\section*{Question: Does the acid enhancement of HfO$_2$/SiO$_2$ selectivity in HF survive in a non-ideal solution?}

I want to strip amorphous ALD HfO$_2$ from thermal oxide in 0.1 mol/L HF at 298 K, adding up to 0.1 mol/L HCl. I model the etch rates as $a[\mathrm{HF}]$ for HfO$_2$ and $b[\mathrm{HF}]+c[\mathrm{HF}_2^-]$ for SiO$_2$, and get the ratio
\begin{equation}
S_0=\frac{a/b}{1+x},\qquad x=\frac{c}{b}\,\frac{K_2K_a[\mathrm{HF}]}{h}.
\label{eq:ideal}
\end{equation}
Here $h=[\mathrm{H}^+]$, $K_a$ is the dissociation constant of HF and $K_2$ is the formation constant of HF$_2^-$. So strong acid should raise the selectivity towards $a/b$.

But I wrote the mass-action laws for an ideal solution, and then I add ions on purpose. Where does ideality enter, what is the first correction, and how large is it for my bath? Does the ceiling move?

\section*{Answer}

Ideality enters when you eliminate $[\mathrm{HF}_2^-]$. Screening lowers the chemical potential of the ions, so there is more HF$_2^-$ than you calculated and the selectivity is lower. In the model below the ceiling stays at $a/b$, and the loss at your largest HCl dose is 7.5\%.

\subsection*{Where the assumption enters}

I keep your rate laws, written in concentrations, with positive $a$, $b$, $c$ independent of bath composition. The concentrations at the surface are those of the equilibrated bulk. The solutes are HF, F$^-$, HF$_2^-$, H$^+$ and Cl$^-$, with HCl fully dissociated. Write $m=[\mathrm{HF}]$ for the free acid, $f=[\mathrm{F}^-]$ and $y=[\mathrm{HF}_2^-]$. If $C_F$ and $C_A$ are the concentrations of HF and HCl put in, fluorine balance and electroneutrality read
\begin{equation}
C_F=m+f+2y,\qquad h=C_A+f+y.
\label{eq:balance}
\end{equation}

Give neutral HF unit activity coefficient and all ions a common coefficient $\gamma$, on the molar scale, with $\gamma\to1$ at infinite dilution. Mass action then gives
\begin{equation}
K_a=\frac{\gamma^2hf}{m},\qquad K_2=\frac{y}{mf}.
\label{eq:mass}
\end{equation}
The coefficient cancels from $K_2$ because HF + F$^-$ $\rightleftharpoons$ HF$_2^-$ has one ion on each side. The selectivity becomes
\begin{equation}
S=\frac{am}{bm+cy}=\frac{a/b}{1+(c/b)K_2f}
=\frac{a/b}{1+(c/b)K_2K_am/(\gamma^2h)}.
\label{eq:S}
\end{equation}
Your formula is the case $\gamma=1$. Dropping ideality amounts to replacing $K_a$ by $K=K_a/\gamma^2$.

\subsection*{The activity coefficient}

Use the Debye--H\"uckel model: ions with a common distance of closest approach $d$, in a continuum of relative permittivity $\varepsilon$, with the Boltzmann distribution linearised in the potential $\phi$. By electroneutrality the ionic strength $\frac12(h+C_A+f+y)$ equals $h$. The variable that suppresses HF$_2^-$ therefore also sets the screening. For $r>d$, $\nabla^2\phi=\kappa^2\phi$, where in SI units
\begin{equation}
\kappa^2=8\pi\ell N_Ah,\qquad
\ell=\frac{e^2}{4\pi\varepsilon\varepsilon_0k_BT}.
\end{equation}
Around a central charge $q$, the decaying solution that satisfies Gauss's law at $r=d$ is
\begin{equation}
\phi(r)=\frac{q}{4\pi\varepsilon\varepsilon_0}\,
\frac{\exp[-\kappa(r-d)]}{(1+\kappa d)\,r}.
\end{equation}
Subtracting the bare Coulomb potential at $r=d$ leaves the potential of the ion cloud, $-q\kappa/[4\pi\varepsilon\varepsilon_0(1+\kappa d)]$. Its integral over $q$ from $0$ to $\pm e$, at fixed $\kappa$, is the excess chemical potential $k_BT\ln\gamma$. Hence
\begin{equation}
K=K_a\exp u,\qquad u=-2\ln\gamma=\frac{\ell\kappa}{1+\kappa d}.
\label{eq:u}
\end{equation}
To first order in $\kappa$,
\begin{equation}
u\simeq\ell\kappa=\sqrt{h/h_D},\qquad h_D=\frac{1}{8\pi\ell^3N_A}.
\end{equation}

\subsection*{The first correction}

You control $C_F$ and $C_A$, so $m$ and $h$ shift when $K$ changes. Equations \eqref{eq:balance} and \eqref{eq:mass} express everything through $f$:
\begin{equation}
m=\frac{C_F-f}{1+2K_2f},\qquad h=C_A+f(1+K_2m),\qquad K=\frac{hf}{m}.
\label{eq:param}
\end{equation}
Differentiating at fixed $C_F$ gives
\begin{equation}
\frac{d\ln m}{d\ln f}=-\frac{f+2y}{m+2y},\qquad
\frac{d(f+y)}{d\ln f}=\frac{fm+fy+my}{m+2y}.
\label{eq:derivs}
\end{equation}
At fixed $C_A$ as well, the response $\eta=d\ln f/d\ln K$ therefore obeys
\begin{equation}
\frac1\eta=1+\frac{f+2y}{m+2y}+\frac{fm+fy+my}{h(m+2y)}.
\end{equation}
Both added terms are positive, so $0<\eta<1$: extra dissociation uses up HF and releases protons, and both oppose it.

From \eqref{eq:S}, $d\ln S/d\ln f=-x/(1+x)$ at the ideal composition. Multiplying this by $\eta$ and by the shift $u$ of $\ln K$ gives the first correction,
\begin{equation}
\boxed{\;\frac{S}{S_0}-1\simeq\delta_1=-\eta\,\frac{x}{1+x}\sqrt{\frac{h}{h_D}}\;}
\label{eq:first}
\end{equation}
with $\eta$, $x$ and $h$ evaluated for the ideal bath. This is the leading term for $\ell\kappa\ll1$ and $\kappa d\ll1$. The factor $x/(1+x)$ is the share of the SiO$_2$ rate carried by HF$_2^-$.

Acid strengthens the screening but shrinks that share, and this limits the correction. Put $x=h_0/h$ with $h_0=(c/b)K_2K_am$. Since $h_0+h\ge2\sqrt{h_0h}$, $\eta<1$ and $m<C_F$,
\begin{equation}
|\delta_1|=\eta\,\frac{h_0}{h_0+h}\sqrt{\frac{h}{h_D}}
<\frac12\sqrt{\frac{cK_2K_aC_F}{b\,h_D}}
\label{eq:bound}
\end{equation}
for any HCl dose.

\subsection*{The ceiling and the trend}

Equation \eqref{eq:u} gives $u<\ell/d$, so $f=Km/h<K_a\exp(\ell/d)\,C_F/C_A$. Within the model, $f$ tends to zero as $C_A$ grows, and $S$ still tends to $a/b$.

For the trend, use $(1+\kappa d)^2\ge4\kappa d$:
\begin{equation}
\frac{d\ln(K/h)}{d\ln h}=-1+\frac{\ell\kappa}{2(1+\kappa d)^2}\le-1+\frac{\ell}{8d}.
\end{equation}
If $\ell<8d$, raising $h$ lowers $f/m=K/h$. By \eqref{eq:derivs} it then lowers both $f$ and $f+y$, so it corresponds to a larger $C_A=h-f-y$. Under this condition the selectivity rises monotonically with added HCl.

\subsection*{Size of the correction in your bath}

Take as assumed model parameters $K_a=0.0007$ mol/L, $K_2=4$ L/mol, $c/b=50$, $\varepsilon=78$ and $d=0.4$ nm. The numbers that follow belong to this model. Quoting $S$ in units of $a/b$ removes the need for a value of $a$.

At 298 K, $\ell=0.719$ nm, which satisfies $\ell<8d$, and $h_D=0.178$ mol/L. For $C_F=0.1$ mol/L the bound \eqref{eq:bound} is 14.0\%.

In the table, $h$, $x$, $\eta$ and $S_0$ come from \eqref{eq:param} with $K=K_a$. The value $S$ comes from solving \eqref{eq:param} together with \eqref{eq:u}, without expansion. Concentrations are in mol/L.

\begin{center}
\begin{tabular}{cccccccc}
\hline
$C_A$ & $h$ & $x$ & $\eta$ & $bS_0/a$ & $bS/a$ & $\delta_1$ (\%) & $S/S_0-1$ (\%)\\
\hline
0 & 0.00916 & 1.35 & 0.478 & 0.425 & 0.401 & $-6.2$ & $-5.7$\\
0.01 & 0.0157 & 0.828 & 0.699 & 0.547 & 0.502 & $-9.4$ & $-8.2$\\
0.03 & 0.0328 & 0.411 & 0.891 & 0.709 & 0.642 & $-11.1$ & $-9.5$\\
0.1 & 0.101 & 0.137 & 0.979 & 0.880 & 0.813 & $-8.9$ & $-7.5$\\
\hline
\end{tabular}
\end{center}

In each row the first-order term overstates the model's loss, by less than a quarter of that loss. The loss first grows with the dose and then falls. Because the bath without HCl is also non-ideal, the gain from adding 0.1 mol/L HCl changes little: it is a factor of 2.07 in the ideal solution and 2.03 with screening.

The dose needed for a prescribed selectivity changes more. Fixing $S$ fixes $f$ through \eqref{eq:S}, and then $m$ through \eqref{eq:param}. The required proton concentration solves
\begin{equation}
h\exp[-u(h)]=\frac{K_am}{f},
\end{equation}
and $C_A=h-f(1+K_2m)$. To reach 0.8 of the ceiling, the ideal calculation ($u=0$) asks for 0.053 mol/L HCl. With screening the model needs 0.090 mol/L, which is 1.7 times as much.

The screened selectivity $S$ rises with added HCl but stays below the ideal $S_0$, and the first-order result $S_0(1+\delta_1)$ lies slightly below $S$. All three are plotted in units of $a/b$ for $C_F=0.1$ mol/L and $T=298$ K, with the model parameters above. Because the curves flatten, the modest vertical gap between $S_0$ and $S$ becomes a wide horizontal one, which is why the dose needed to reach 0.8 of the ceiling changes so much.

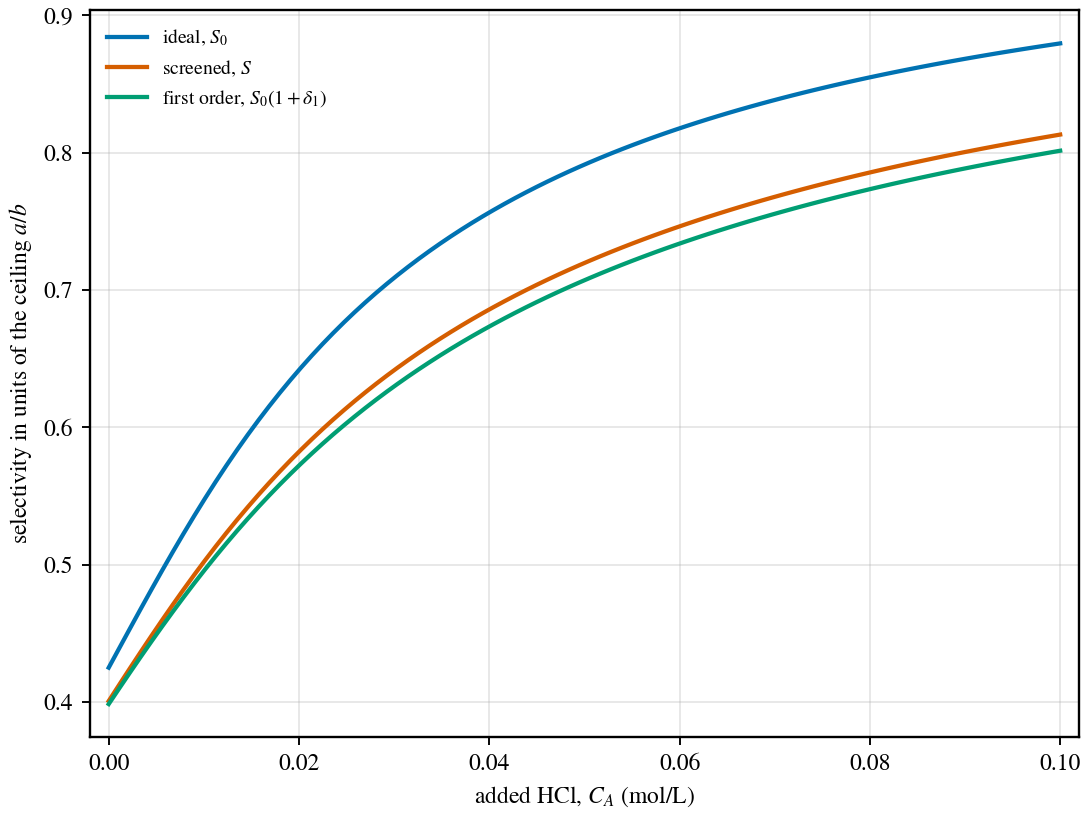

